# Why are the 0–0 and 0–1 peaks of my Raman excitation profile unequal?

I am modelling totally symmetric modes in resonance with the $S_1$ state of azulene. With a constant transition moment and a small displacement, my two peaks come out equally high. How does a Herzberg–Teller term change this, which parameters decide, and what survives far from resonance?

## Answer

**Model.** Take one harmonic mode with the same angular frequency $\omega_k$ in both electronic states. Its coordinate $q=(a+a^\dagger)/\sqrt2$ is measured from the ground-state minimum, and the excited minimum lies at $q=\Delta$. Put $\lambda=\Delta/\sqrt2$ and $S=\lambda^2$.

The transition moment is real and of fixed direction, $M=M_0(1+mq)$, with $m=0$ the Condon case. All excited levels $|\tilde v\rangle$ have half-width $\Gamma$. Keep the resonant Kramers–Heisenberg–Dirac term alone:

$$\alpha_{10}=\frac1\hbar\sum_v\frac{\langle1|M|\tilde v\rangle\langle\tilde v|M|0\rangle}{\omega_{00}+v\omega_k-\omega-i\Gamma}.$$

The profile is $|\alpha_{10}|^2$ against laser frequency $\omega$. Let $R$ be its value at the 0–1 resonance, $\omega_{00}+\omega_k$, divided by that at the origin $\omega_{00}$.

### Dimensional analysis

The polarizability scale is $M_0^2/\hbar\omega_k$. Four pure numbers remain: $S$ and

$$C=-\frac m\Delta,\qquad \gamma=\frac\Gamma{\omega_k},\qquad x=\frac{\omega_{00}-\omega}{\omega_k}.$$

The excited-state lowering operator is $a-\lambda$. With $u=v-S$, this gives

$$\langle\tilde v|0\rangle=\frac{e^{-S/2}(-\lambda)^v}{\sqrt{v!}},\quad \frac{\langle\tilde v|1\rangle}{\langle\tilde v|0\rangle}=-\frac u\lambda,\quad \frac{\langle\tilde v|2\rangle}{\langle\tilde v|0\rangle}=\frac{u^2-v}{\sqrt2\,S}.$$

Using $q|0\rangle=|1\rangle/\sqrt2$, $q|1\rangle=|0\rangle/\sqrt2+|2\rangle$ and $z=x-i\gamma$,

$$\alpha_{10}=\frac{\lambda M_0^2}{\hbar\omega_k}F,\qquad F=\sum_v\frac{f_v}{z+v},\tag{1}$$

$$f_v=-\frac{e^{-S}S^{v-1}}{v!}\,u\,(1+Cu)(1-C+Cu).$$

### Displacement

For $S\ll1$ and $|C|S\ll1$, two poles survive:

$$F=\frac{1-C}{z}-\frac{1+C}{z+1}+O(S).\tag{2}$$

Equivalently, $\alpha_{10}\propto(1+C)\Phi(\omega-\omega_k)-(1-C)\Phi(\omega)$, with $\Phi(\omega)=1/(\omega_{00}-\omega-i\Gamma)$. The Condon residues have opposite signs and the Herzberg–Teller residues have equal signs, so they add at one resonance and subtract at the other.

For $\gamma\to0$ and any $S$ with $f_0\ne0$, $R$ tends to

$$R_S=\frac{f_1^2}{f_0^2}=\left[\frac{(1-S)(1+C-CS)}{1-C-CS}\right]^2.$$

Expanding for $C\neq\pm1$,

$$R_S=R_0\left[1-2S\,\frac{1-3C^2}{1-C^2}+O(S^2)\right],\qquad R_0=\left(\frac{1+C}{1-C}\right)^2.$$

The crossover lies at $S=1$, where the node $u=0$ reaches $v=1$ and removes the 0–1 pole.

For $S\gg1$, hold $t=u/\sqrt S$ and $\mu=C\sqrt S=-m\,\mathrm{sgn}(\Delta)/\sqrt2$ fixed. Stirling's formula gives

$$f_v=-\frac{t\,e^{-t^2/2}(1+\mu t)}{\sqrt{2\pi}\,S}\left[1+\mu t+\frac{(1+\mu t)(t^3-3t)-6\mu}{6\sqrt S}+O(S^{-1})\right].$$

For $|\mu|\ll1$ the residues form two lobes near $t=\pm1$. At leading order the size of their asymmetry is set by $m$ instead of $m/\Delta$.

### Herzberg–Teller coupling

In the two-pole limit, $R_0\simeq1+4C$ for $|C|\ll1$ and $R_0\simeq1+4/C$ for $|C|\gg1$. The 0–1 peak is the higher one when $m$ and $\Delta$ have opposite signs. At the crossover $|C|=1$ a pole disappears: 0–0 for $C=1$, and 0–1 for $C=-1$.

Since $R_0$ is unchanged under $C\to1/C$, it cannot tell weak from strong coupling. The zero of (2) for $\gamma\to0$ can:

$$x_0=\frac1{2C}-\frac12.$$

It lies between the resonances for $|C|>1$ and outside them for $|C|<1$.

### Linewidth

Evaluating (2) at $x=-1$ and $x=0$ gives

$$R=1+\frac{4C}{(1-C)^2+4C^2\gamma^2}.$$

For small $\gamma$ and $C\ne\pm1$, $R\simeq R_0[1-16C^3\gamma^2/(1-C^2)^2]$. For large $\gamma$ and $C\neq0$, $R\simeq1+1/(C\gamma^2)$. The asymmetry $R-1$ is halved at $\gamma=|x_0|$.

Resolution has a separate crossover. For $C=0$ and $y=x+\tfrac12$,

$$|F|^{-2}=\left(y^2+\gamma^2-\tfrac14\right)^2+\gamma^2,$$

so the two maxima merge at $\gamma=\tfrac12$.

### Detuning

For $|z|\ll1$, (2) becomes $F\simeq(1-C)/z-(1+C)$, a single pole on a constant background.

Far from resonance, use the vertical detuning $\delta=\omega_{00}+S\omega_k-\omega$ and $Z=(\delta-i\Gamma)/\omega_k$, so that $z+v=Z+u$. The Poisson moments $\langle u\rangle=0$, $\langle u^2\rangle=\langle u^3\rangle=S$ and $\langle u^4\rangle=S+3S^2$ give

$$\sum_vf_v=-2C,\qquad\sum_vuf_v=-(1+C+3C^2S).$$

Hence, for any $S$ and $|Z|\gg1+\sqrt S$,

$$F=-\frac{2C}{Z}+\frac{1+C+3C^2S}{Z^2}+O(Z^{-3}).$$

For $|\delta|\gg\Gamma$, the non-Condon amplitude decays as $1/\delta$ and the Condon amplitude as $1/\delta^2$. If also $|C|\ll1$ and $|m|\ll1$, the profile crosses from $\delta^{-4}$ to $\delta^{-2}$ near $|\delta|=\omega_k/2|C|$.

### Numbers

Take a model chromophore with three totally symmetric modes, each treated alone. The first three rows and a half-width of 100 cm⁻¹ are assumed, so the results belong to the model and are not data for azulene. Zeros refer to $\gamma\to0$ and are counted positive to the red of the origin.

| Quantity | Mode I | Mode II | Mode III |
|---|---|---|---|
| Wavenumber (cm⁻¹) | 800 | 1400 | 1200 |
| $\Delta$ | 0.4 | 0.02 | 0.2 |
| $m$ | −0.08 | −0.1 | 0.1 |
| $S$ | 0.080 | 2.0 × 10⁻⁴ | 0.020 |
| $C$ | 0.20 | 5.0 | −0.50 |
| $R_0$ | 2.25 | 2.25 | 0.111 |
| $R_S$ | 1.93 | 2.25 | 0.110 |
| $R$ from (1), with linewidth | 1.94 | 2.21 | 0.112 |
| Zero from (2) (cm⁻¹) | 1600 | -560 | -1800 |
| Zero from (1) (cm⁻¹) | 1549 | -560 | -1794 |

For mode I, finite $S$ lowers the narrow-line ratio by 14.2%, against 14.7% from the first-order correction. Modes I and II have reciprocal $C$ and therefore the same $R_0$. Their zeros separate them: that of mode I lies to the red of the origin, and that of mode II between the two resonances.

A deep minimum marks each zero even at a half-width of 100 cm⁻¹, as the profiles from (1) show when plotted against $(\omega-\omega_{00})/\omega_k=-x$ for the tabulated parameters, each divided by its value at the origin. Modes I and II have similar peak ratios, $R=$ 1.94 and 2.21, but their minima lie on opposite sides of the 0–0 peak. For mode III, with negative $C$, the 0–1 peak is the lower one and the minimum lies to the blue of it.

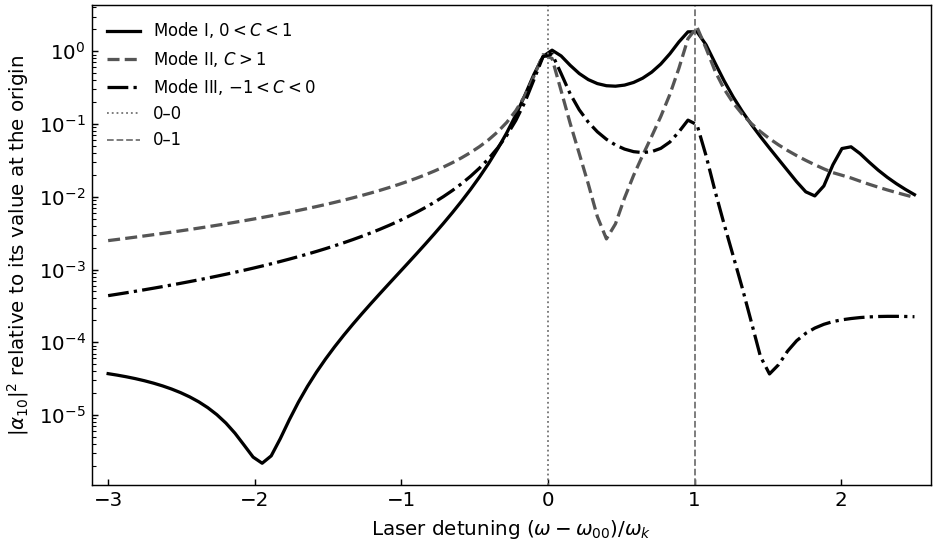

